\section{Response of a nitride/oxide/silicon stack from the Parratt recursion}
\label{app:parratt}

\subsection{Premises and recursion}

A plane wave of vacuum wavelength $\lambda$ falls from vacuum (layer 0) at grazing angle $\theta$ on titanium nitride (layer 1), aluminium oxide (layer 2) and a silicon substrate (layer 3). The interfaces are flat and sharp, the media are homogeneous, isotropic and non-magnetic, and the electric field is parallel to the surface. The time factor is $e^{-i\omega t}$, and $z$ points into the stack. The relative permittivity of layer $j$ is written as $\varepsilon_j=1-2\delta_j+2i\beta_j$, which defines $\delta_j$ and $\beta_j$. With $K=2\pi/\lambda$, conservation of the wave vector along the surface gives the normal component
\begin{equation}
k_j=K\sqrt{\sin^2\theta-2\delta_j+2i\beta_j},\qquad \mathrm{Im}\,k_j\ge 0 .
\label{eq:k}
\end{equation}

Let $X_j$ be the ratio of up-going to down-going amplitude at the bottom of layer $j$. Crossing layer $j+1$, of thickness $d_{j+1}$, turns the ratio $X_{j+1}$ at its bottom into $Y_{j+1}=X_{j+1}p_{j+1}$ at its top, where $p_j=\exp(2ik_jd_j)$. The field and its normal derivative are continuous at the interface, so that
\begin{equation}
k_j\,\frac{1-X_j}{1+X_j}=k_{j+1}\,\frac{1-Y_{j+1}}{1+Y_{j+1}} .
\label{eq:cont}
\end{equation}
Solving for $X_j$ yields the Parratt recursion,
\begin{equation}
X_j=\frac{r_j+X_{j+1}p_{j+1}}{1+r_jX_{j+1}p_{j+1}},\qquad
r_j=\frac{k_j-k_{j+1}}{k_j+k_{j+1}} .
\label{eq:parratt}
\end{equation}
No wave returns from the semi-infinite substrate. The recursion therefore starts with $X_2=r_2$ and ends with the reflectivity $R=|X_0|^2$.

\subsection{The question}

The wavelength is 0.154 nm and the grazing angle is 1$^\circ$. The model stack has the assumed values $\delta_1=$ 1.5 × 10⁻⁵, $\delta_2=$ 10⁻⁵ and $\delta_3=$ 7.5 × 10⁻⁶, and its absorption is assumed to be zero. The thicknesses are set to
\begin{equation}
d_1=\frac{3\pi}{2k_1},\qquad d_2=\frac{\pi}{k_2},
\label{eq:d}
\end{equation}
which are 6.97 nm of nitride and 4.56 nm of oxide. Hence $p_1=-1$ and $p_2=1$. The reflectivity of this reference stack is called $R_0$.

One parameter is now changed at a time, while angle, wavelength and all other parameters stay fixed. In which direction, and by how much, does $R$ respond when
\begin{enumerate}
\item the nitride becomes 1 nm thicker;
\item the oxide becomes 1 nm thicker;
\item the oxide is removed;
\item the oxide keeps its thickness, but $\delta_2$ drops to an assumed 9 × 10⁻⁶;
\item the nitride absorbs, with an assumed $\beta_1$ of 10⁻⁶ or of 6 × 10⁻⁶?
\end{enumerate}

\subsection{Prediction by reasoning}

\paragraph{Thickness of either film.}
Without absorption, and with $\sin^2\theta>2\delta_j$ in every layer, all $k_j$ and $r_j$ are real and $|p_j|=1$. For real $r$, direct expansion gives
\begin{equation}
1-\left|\frac{r+Y}{1+rY}\right|^2=\frac{(1-r^2)(1-|Y|^2)}{|1+rY|^2} .
\label{eq:flux}
\end{equation}
Applying this at the two upper interfaces, with $X_2=r_2$, leads to
\begin{equation}
R=1-\frac{(1-r_0^2)(1-r_1^2)(1-r_2^2)}{|D|^2},
\label{eq:R}
\end{equation}
\begin{equation}
D=1+r_0r_1p_1+r_1r_2p_2+r_0r_2p_1p_2 .
\label{eq:D}
\end{equation}
The order $\delta_1>\delta_2>\delta_3>0$ means $k_1<k_2<k_3<k_0$, so $r_0>0$ while $r_1<0$ and $r_2<0$. At $p_1=-1$ and $p_2=1$ each of the four terms of $D$ is positive. By the triangle inequality $|D|$ is then at its maximum over all thicknesses, and by Eq.~\eqref{eq:R} so is $R$. Any thickness change that moves $p_1$ or $p_2$ alone away from its reference value lowers $R$. Thinning and thickening by the same amount have the same effect, because $|D|^2$ depends on the cosine of the phase shift.

To find the size, add a thickness $\Delta$ to film $j$ and write $\alpha_j=2k_j\Delta$. Then
\begin{equation}
|D|^2=u_j^2+v_j^2+2u_jv_j\cos\alpha_j,
\label{eq:cos}
\end{equation}
with
\begin{align}
u_1&=1+r_1r_2, & v_1&=r_0\,(|r_1|+|r_2|),\\
u_2&=1+r_0|r_1|, & v_2&=|r_2|\,(r_0+|r_1|).
\end{align}
The sums $u_1+v_1$ and $u_2+v_2$ are equal, since both are the maximum of $|D|$. Furthermore $v_1-v_2=|r_1|(r_0-|r_2|)$, which is positive for this stack. With a fixed sum and $v_1<u_1$, the larger $v_j$ gives the larger product $u_jv_j$. At equal phase shift, therefore, the nitride causes the larger fall. 

\paragraph{Removal of the oxide.}
Removal means $d_2=0$ and again $p_2=1$. The recursion gives the same $X_1$ as before,
\begin{equation}
X_1=\frac{r_1+r_2}{1+r_1r_2}=\frac{k_1-k_3}{k_1+k_3},
\label{eq:half}
\end{equation}
from which $k_2$ has dropped out. The reflectivity does not change:
\begin{equation}
R_0=\left(\frac{k_0k_3-k_1^2}{k_0k_3+k_1^2}\right)^2 .
\label{eq:R0}
\end{equation}
This does not conflict with the fall for a slightly thicker oxide. As the oxide shrinks to nothing, $p_2$ makes one full turn, and $R$ falls and then recovers.

\paragraph{Density parameter of the oxide.}
A lower $\delta_2$ raises $k_2$. It strengthens the reflection at the nitride/oxide interface and weakens the one at the oxide/silicon interface. Equation~\eqref{eq:half} shows that these two changes compensate as long as $p_2=1$. What remains is the phase shift $2(k_2'-k_2)d_2$, where $k_2'$ is the new value. Since $k_1<k_2'<k_3$, the signs of all $r_j$ are kept, and the maximum argument applies to the changed stack: its reflectivity lies below the value it would have at $p_2=1$, and that value is $R_0$. The response is a fall. It starts at second order in $k_2'-k_2$, because the cosine in Eq.~\eqref{eq:cos} is stationary at zero phase shift.

\paragraph{Absorption in the nitride.}
To first order in $\beta_1$, Eq.~\eqref{eq:k} changes $k_1$ by $iK^2\beta_1/k_1$. This acts in two ways. First, it damps the wave that travels through the nitride and back, so the real positive quantity $Y_1=X_1p_1$ shrinks. Since $X_0>0$ and $\partial X_0/\partial Y_1=(1-r_0^2)/(1+r_0Y_1)^2>0$, the initial slope is negative:
\begin{equation}
\left.\frac{\partial R}{\partial\beta_1}\right|_{0}
=-\frac{4K^2d_1}{k_1}\,\frac{X_0Y_1(1-r_0^2)}{(1+r_0Y_1)^2} .
\label{eq:slope}
\end{equation}
Secondly, the Fresnel amplitudes on both sides of the nitride acquire imaginary parts. Their first-order contributions to $X_0$ add up to
\begin{equation}
\mathrm{Im}\,X_0=-\frac{K^2\beta_1}{k_1}\,G,
\label{eq:im}
\end{equation}
\begin{equation}
G=\frac{1}{(1+r_0Y_1)^2}\left[\frac{2k_0(1-Y_1^2)}{(k_0+k_1)^2}+\frac{2k_3(1-r_0^2)}{(k_1+k_3)^2}\right].
\label{eq:G}
\end{equation}
This part enters $R=(\mathrm{Re}\,X_0)^2+(\mathrm{Im}\,X_0)^2$ as a positive term of second order. Weak absorption lowers $R$, while stronger absorption can raise it. Balancing the linear loss against the square of Eq.~\eqref{eq:im}, with the second-order change of $\mathrm{Re}\,X_0$ left out, places the reversal near
\begin{equation}
\beta_1^{*}=\left|\frac{\partial R}{\partial\beta_1}\right|_{0}\frac{k_1^2}{K^4G^2},
\label{eq:star}
\end{equation}
which is 2.70 × 10⁻⁶ for the model stack. The smaller of the two chosen absorptions lies below this estimate and the larger one above it. The prediction is a fall for the first and a rise for the second.

\subsection{Calculation}

The reference stack has $r_0=$ 0.0259, $r_1=$ −0.00894 and $r_2=$ −0.00435, and its reflectivity is $R_0=$ 0.00154. Each changed stack is now put through the full recursion, Eq.~\eqref{eq:parratt}, with complex $k_1$ where the nitride absorbs. Table~\ref{tab:response} lists the results.

\begin{table}[h]
\centering
\caption{Relative response $R/R_0-1$ of the model stack to single changes.}
\label{tab:response}
\begin{tabular}{lll}
\hline
Change & Predicted & $R/R_0-1$ (\%)\\
\hline
nitride thicker by 1 nm & fall & −35.1\\
oxide thicker by 1 nm & fall & −15.9\\
oxide removed & none & 0\\
$\delta_2$ lowered to 9 × 10⁻⁶ & second-order fall & −0.00301\\
$\beta_1$ raised to 10⁻⁶ & fall & −1.50\\
$\beta_1$ raised to 6 × 10⁻⁶ & rise & 11.3\\
\hline
\end{tabular}
\end{table}

\paragraph{Thickness.}
The added 1 nm shifts the phase by $\alpha_1=$ 1.35 rad in the nitride and by $\alpha_2=$ 1.38 rad in the oxide. The products that set the depth of the fall are $u_1v_1=$ 3.45 × 10⁻⁴ and $u_2v_2=$ 1.52 × 10⁻⁴. The fall caused by the nitride is 2.20 times the fall caused by the oxide.

\paragraph{Density parameter.}
Lowering $\delta_2$ changes the magnitude of $r_2$ by −40.2\,\% and that of $r_1$ by 19.6\,\%. The phase shift in the oxide is 0.0220 rad. The reflectivity changes by the small amount in the table, since the amplitude changes compensate and the phase acts through its square. At this angle and thickness, $R$ is insensitive to $\delta_2$ at first order, although both interfaces of the oxide reflect.

\paragraph{Absorption.}
For $\beta_1=$ 10⁻⁶, the slope in Eq.~\eqref{eq:slope} alone predicts a relative change of −2.33\,\%. The full recursion separates into two contributions, both relative to $R_0$: the change of $(\mathrm{Re}\,X_0)^2$ is −2.34\,\%, and $(\mathrm{Im}\,X_0)^2$ adds 0.831\,\%. For $\beta_1=$ 6 × 10⁻⁶ the same contributions are −14.1\,\% and 25.4\,\%. The second now outweighs the first, and the reflectivity exceeds $R_0$. Because $R$ is a continuous function of $\beta_1$, it passes through $R_0$ at some absorption between the two chosen values, in line with the estimate from Eq.~\eqref{eq:star}.

The full recursion is compared with the linear loss of Eq.~\eqref{eq:slope} alone and with the sum of this loss and the square of Eq.~\eqref{eq:im}, as $\beta_1$ varies while the wavelength of 0.154 nm, the angle of 1$^\circ$ and all other parameters of the reference stack stay fixed. The three curves leave zero with the same slope, but only the two that contain $(\mathrm{Im}\,X_0)^2$ turn upward again. The full response returns to zero at a somewhat larger absorption than the estimate $\beta_1^{*}=$ 2.70 × 10⁻⁶, and beyond that it rises less steeply than the sum.

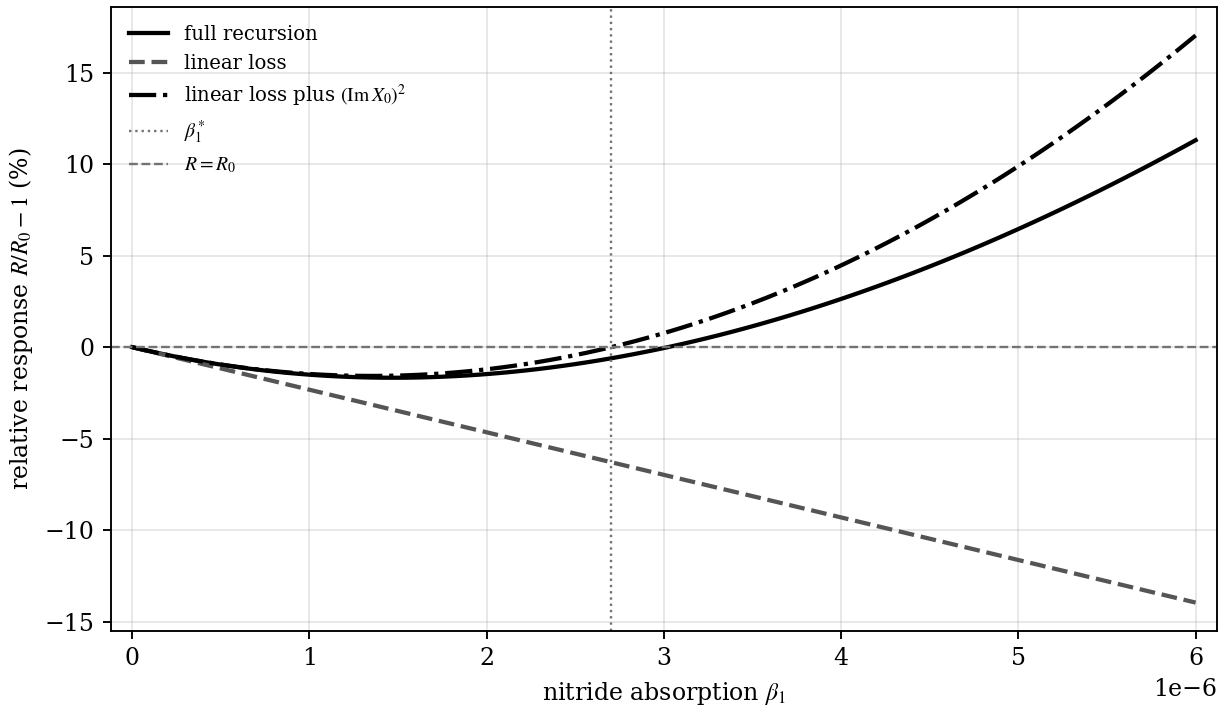

\subsection{Result}

The reference stack sits at the thickness maximum of its reflectivity, and this fixes the sign of every small thickness response. The half-wave oxide can be removed without effect, and a change of its $\delta_2$ enters at second order. Absorption in the nitride first lowers the reflectivity by damping the buried reflections, and then raises it through the imaginary part of $X_0$. These statements hold for the model stack under the premises of sharp interfaces, fixed angle and the assumed optical parameters.